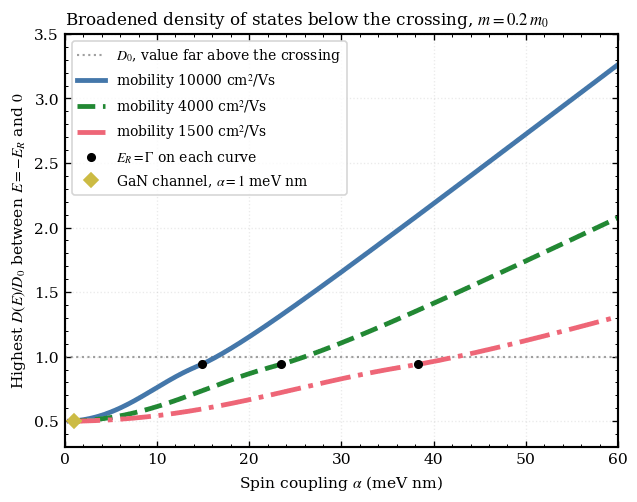

Suppose you want to see the band edge of a two-dimensional electron gas with Rashba coupling, for example by tunnelling into a cold layer. Which should you improve, the spin coupling $\alpha$ or the mobility $\mu$, and how far must you go?

For free, independent electrons of mass $m$, the coupling turns the band minimum from a point into a ring in $k$ space, at a depth $E_R=m\alpha^2/2\hbar^2$ below the crossing of the two spin bands at $E=0$. At the ring the speed vanishes while the circumference stays finite, so the ideal density of states $D(E)$ diverges there, as at the edge of a one-dimensional band. Scattering rounds this divergence off. In the figure each level is a Lorentzian of half width $\Gamma=\hbar/2\tau$, with the lifetime $\tau=m\mu/e$ taken from the mobility. The vertical axis gives the highest value of $D$ that survives below the crossing, in units of the plateau $D_0$ far above it.

The three black dots lie at the same height. Each marks $E_R=\Gamma$, and their common height shows that only the ratio of these two energies matters:

$$\frac{E_R}{\Gamma}=\frac{m^2\alpha^2\mu}{e\hbar^3}.$$

The three curves are therefore one curve, stretched sideways in proportion to $1/\sqrt{\mu}$. Doubling $\alpha$ does as much for the edge as quadrupling the mobility.

The dots also lie below the dotted line, so $E_R=\Gamma$ is too weak a design rule: the edge does not yet stand above the plateau. Let us ask for a maximum of $1.5\,D_0$. Follow the height 1.5 across to the blue curve and call the coupling found there $\alpha_b$. For any other coupling, at the same mass, the mobility needed is

$$\mu_{\min}=10\,000\ \mathrm{cm^2/Vs}\,\left(\frac{\alpha_b}{\alpha}\right)^2 .$$

Take a hypothetical layer with $m=0.2\,m_0$, where $m_0$ is the free-electron mass, and $\alpha=40$ meV nm. Your reading should give a mobility near $4600\ \mathrm{cm^2/Vs}$. The green curve supports this: at 40 meV nm it runs just short of the target, so $4000\ \mathrm{cm^2/Vs}$ is not quite enough. For the GaN channel at the yellow diamond, with its rough value of 1 meV nm, the same formula asks for about seven million $\mathrm{cm^2/Vs}$. There, a material with stronger coupling is the more promising choice than a cleaner channel.

The mass enters the ratio squared, just as $\alpha$ does. At fixed mobility a heavier electron helps twice: its ring lies deeper, and its lifetime is longer. To use the figure for another mass, enter it at the effective coupling

$$\alpha_{\rm eff}=\alpha\,\frac{m}{0.2\,m_0}$$

and read the height in units of that material's own $D_0$.

Now choose between two layers:

| Layer | $m/m_0$ | $\alpha$ (meV nm) | $\mu$ (cm²/Vs) |
|---|---:|---:|---:|
| A | 0.2 | 40 | 4000 |
| B | 0.1 | 60 | 10 000 |

Layer A is read on the green curve at 40. Layer B is read on the blue curve at 30, because its lighter mass halves the effective coupling. Compare the two heights with the target: B passes and A fails, but B's margin is much smaller than its place at 60 on the blue curve would have suggested.

Treat the mobility found in this way as a rough minimum. Mobility reflects scattering near the Fermi level, whereas the edge lies at the bottom of the band. If most scattering is through small angles, the levels are also broader than $\mu$ implies. Temperature sets a separate condition, since the curves contain lifetime broadening alone. For the 40 meV nm layer at its minimum mobility, $\Gamma$ is about 0.63 meV, which $k_BT$ already equals near 7 K. Plan the measurement for about 1 K, and choose a layer with mobility to spare.